# Joule-heated interconnect between cool vias

A current heats a straight metal line embedded in an oxide. The heat leaves by two routes: along the metal to the vias at the ends, and sideways through the oxide. The steady temperature profile follows from the balance of these two routes with the Joule heat.

## Premises and conventions

The line has length $L$ and uniform cross-section $A$. The coordinate $x$ runs along it from the centre, so the vias sit at $x=\pm L/2$. The following premises hold throughout.

1. The state is steady, and the temperature $T(x)$ is uniform over each cross-section.
2. The vias and the surroundings of the line are both held at $T_0$. The unknown is the temperature rise $\theta(x)=T(x)-T_0$.
3. The metal conducts heat by Fourier's law with a constant thermal conductivity $k>0$.
4. A length $dx$ of line loses heat to the surroundings at the rate $g\,\theta\,dx$. The constant $g>0$ is a thermal conductance per length, in W/(m K).
5. Joule heat is the sole source. A current $I$, spread uniformly over the cross-section, meets a resistivity $\rho$.

A length $dx$ has the resistance $\rho\,dx/A$ and dissipates $I^2\rho\,dx/A$. The Joule heat per length is therefore

$$q=\frac{\rho I^2}{A}.$$

At first $\rho$ is taken as constant, so $q$ is the same at every $x$. A resistivity that varies with temperature is treated further below.

## Heat balance of a slice

The heat current along the line, counted positive towards larger $x$, is

$$P(x)=-kA\,\frac{d\theta}{dx}.$$

Consider the slice between $x$ and $x+dx$. It receives $P(x)$ and the Joule heat $q\,dx$. It gives up $P(x+dx)$ and the sideways loss $g\theta\,dx$. In the steady state gains equal losses:

$$P(x)+q\,dx=P(x+dx)+g\theta\,dx .$$

Division by $dx$ and the limit $dx\to0$ give $dP/dx=q-g\theta$. With Fourier's law this becomes

$$kA\,\frac{d^2\theta}{dx^2}-g\theta+q=0,\qquad \theta(\pm L/2)=0 .$$

Division by $kA$ shows that the equation contains one length, the healing length

$$h=\sqrt{\frac{kA}{g}},\qquad \frac{d^2\theta}{dx^2}=\frac{1}{h^2}\left(\theta-\frac{q}{g}\right).$$

## Solution

The constant $q/g$ solves the differential equation. The difference $u=\theta-q/g$ then obeys $u''=u/h^2$. Two linearly independent solutions of this equation are $\cosh(x/h)$ and $\sinh(x/h)$, and they span all its solutions because it is linear and of second order. Hence

$$\theta(x)=\frac{q}{g}+a\cosh\frac{x}{h}+b\sinh\frac{x}{h}.$$

Let $\lambda=L/(2h)$. The conditions at the two vias are

$$\frac{q}{g}+a\cosh\lambda+b\sinh\lambda=0,\qquad \frac{q}{g}+a\cosh\lambda-b\sinh\lambda=0 .$$

Their difference is $2b\sinh\lambda=0$. Since $\lambda>0$, $\sinh\lambda$ is positive and $b=0$. Their sum then gives $a=-(q/g)/\cosh\lambda$. The temperature rise is

$$\boxed{\;\theta(x)=\frac{q}{g}\left[1-\frac{\cosh(x/h)}{\cosh\big(L/(2h)\big)}\right]\;}$$

Both constants are fixed by the boundary conditions, so this solution is unique.

## Peak temperature

The slope of the profile is

$$\frac{d\theta}{dx}=-\frac{q}{gh}\,\frac{\sinh(x/h)}{\cosh\lambda}.$$

It is positive for $x<0$ and negative for $x>0$. The hottest point is therefore the centre, where

$$\theta_{\max}=\frac{q}{g}\left(1-\frac{1}{\cosh\lambda}\right).$$

Two upper bounds follow. Since $1/\cosh\lambda>0$, the peak lies below $q/g$, the rise of a line that loses heat sideways alone. For the second bound, note that $\sinh s=\int_0^s\cosh r\,dr\le s\cosh s\le s\cosh\lambda$ for $0\le s\le\lambda$, with strict inequality in the first step for $s>0$. Therefore

$$\cosh\lambda-1=\int_0^\lambda\sinh s\,ds<\frac{\lambda^2}{2}\cosh\lambda .$$

Division by $\cosh\lambda$ and the relation $gh^2=kA$ give

$$\theta_{\max}<\frac{q}{g}\,\frac{\lambda^2}{2}=\frac{qL^2}{8kA}.$$

## Short and long lines

For $h\to\infty$ at fixed $L$ and $kA$, the sideways loss vanishes. Expansion of the hyperbolic cosines to second order gives

$$1-\frac{\cosh(x/h)}{\cosh\lambda}=\frac{1}{2h^2}\left(\frac{L^2}{4}-x^2\right)+O(h^{-4}).$$

Multiplication by $q/g=qh^2/(kA)$ yields the parabola

$$\theta(x)\to\frac{q}{2kA}\left(\frac{L^2}{4}-x^2\right).$$

Its peak is $qL^2/(8kA)$, the second bound above.

For a long line, let $s=L/2-x$ be the distance from the right-hand via. The addition theorem gives

$$\frac{\cosh(\lambda-s/h)}{\cosh\lambda}=\cosh\frac{s}{h}-\tanh\lambda\,\sinh\frac{s}{h}.$$

As $\lambda\to\infty$ at fixed $s/h$, $\tanh\lambda\to1$ and the right-hand side tends to $e^{-s/h}$. Thus

$$\theta\to\frac{q}{g}\left(1-e^{-s/h}\right).$$

The healing length is the distance over which the cooling by a via decays by a factor $e$.

## Where the heat goes

The mean rise is

$$\bar\theta=\frac1L\int_{-L/2}^{L/2}\theta\,dx=\frac{q}{g}\left(1-\frac{2h\sinh\lambda}{L\cosh\lambda}\right)=\frac{q}{g}\left(1-\frac{\tanh\lambda}{\lambda}\right).$$

The heat current into the right-hand via is

$$P(L/2)=-kA\left.\frac{d\theta}{dx}\right|_{L/2}=\frac{kA\,q}{gh}\tanh\lambda=qh\tanh\lambda .$$

By symmetry the left-hand via receives the same amount. Of the total Joule heat $qL$, the vias take the fraction

$$f=\frac{2qh\tanh\lambda}{qL}=\frac{\tanh\lambda}{\lambda}.$$

The surroundings take $gL\bar\theta/(qL)=1-f$. The two fractions add to one, as energy conservation requires.

## Resistivity that rises with temperature

Let the current be fixed and let the resistivity be $\rho(\theta)=\rho_0(1+\alpha\theta)$, with $\alpha>0$ constant. The Joule heat per length is then $q_0(1+\alpha\theta)$, where $q_0=\rho_0I^2/A$. The heat balance becomes

$$kA\,\theta''-g\theta+q_0(1+\alpha\theta)=kA\,\theta''-g'\theta+q_0=0,\qquad g'=g-\alpha q_0 .$$

This has the form already solved. If $g'>0$, the boxed result holds with $q\to q_0$, $g\to g'$ and $h\to h'=\sqrt{kA/g'}$. The thermal feedback thus acts as a reduction of the heat-loss coefficient.

## Numerical illustration: a copper line in silicon dioxide

The setting is represented by a model metal line on a model oxide. The line is 500 nm wide, 250 nm thick and 15000 nm long, and carries 0.012 A. The oxide beneath it is 250 nm thick and rests on a substrate held at $T_0$.

The material parameters are assumed: $k=$ 300 W/(m K) and $\rho_0=$ 25 Ω nm for the metal, and $k_{\mathrm{ox}}=$ 1.4 W/(m K) for the oxide. The temperatures found below are therefore those of the model.

The top and sides of the line are taken as insulated, and heat is taken to cross the oxide vertically beneath the line. For an oxide thickness $d$ the downward flux is $k_{\mathrm{ox}}\theta/d$. Multiplication by the line width $w$ gives the loss per length, so

$$g=\frac{k_{\mathrm{ox}}w}{d}.$$

This gives $g=$ 2.80 W/(m K). The Joule heat per length at constant resistivity $\rho_0$ is $q=$ 28.8 W/m. The derived quantities are as follows.

| Quantity | Value |
|---|---|
| Healing length $h$ | 3660 nm |
| Ratio $\lambda=L/(2h)$ | 2.05 |
| Rise without via cooling, $q/g$ | 10.3 K |
| Peak rise, at $x=0$ | 7.68 K |
| Rise at $x=\pm L/4$ | 6.19 K |
| Mean rise $\bar\theta$ | 5.43 K |
| Fraction of heat into the vias, $f$ | 0.472 |
| Fraction of heat into the oxide, $1-f$ | 0.528 |

The second bound, $qL^2/(8kA)$, is 21.6 K. The peak lies below both bounds.

The boxed solution for $\theta(x)$ is plotted for the line of 15000 nm and for lines one third and four times as long, with the current, the cross-section, the oxide and the constant resistivity $\rho_0$ unchanged. The shortest line has a low arch far below $q/g=$ 10.3 K, whereas the longest is nearly flat at $q/g$ and cools only near the vias. The line of the table lies between these two regimes.

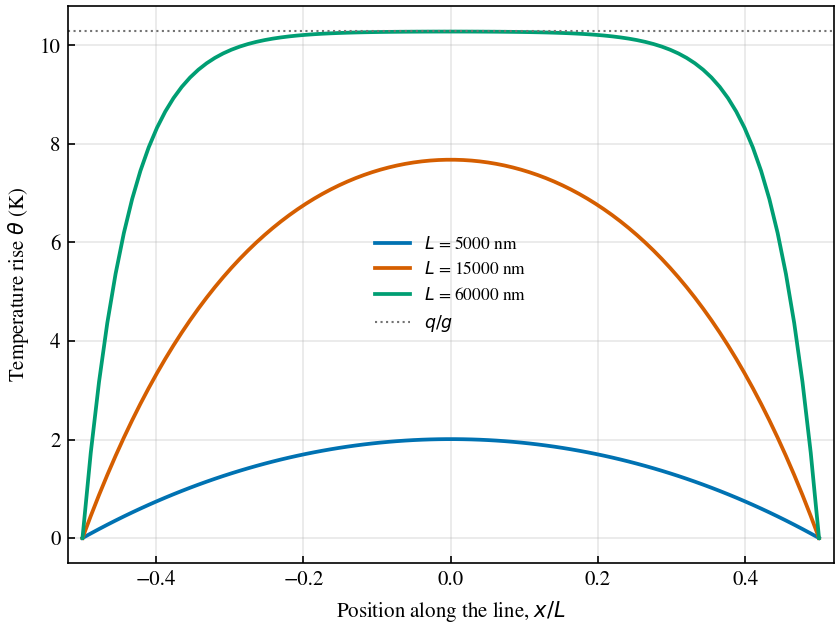

With an assumed temperature coefficient $\alpha=$ 0.004 K$^{-1}$, the reduced loss coefficient is $g'=$ 2.68 W/(m K). It is positive, so the steady solution applies. The healing length becomes 3740 nm, and the peak rise increases from 7.68 K to 7.89 K.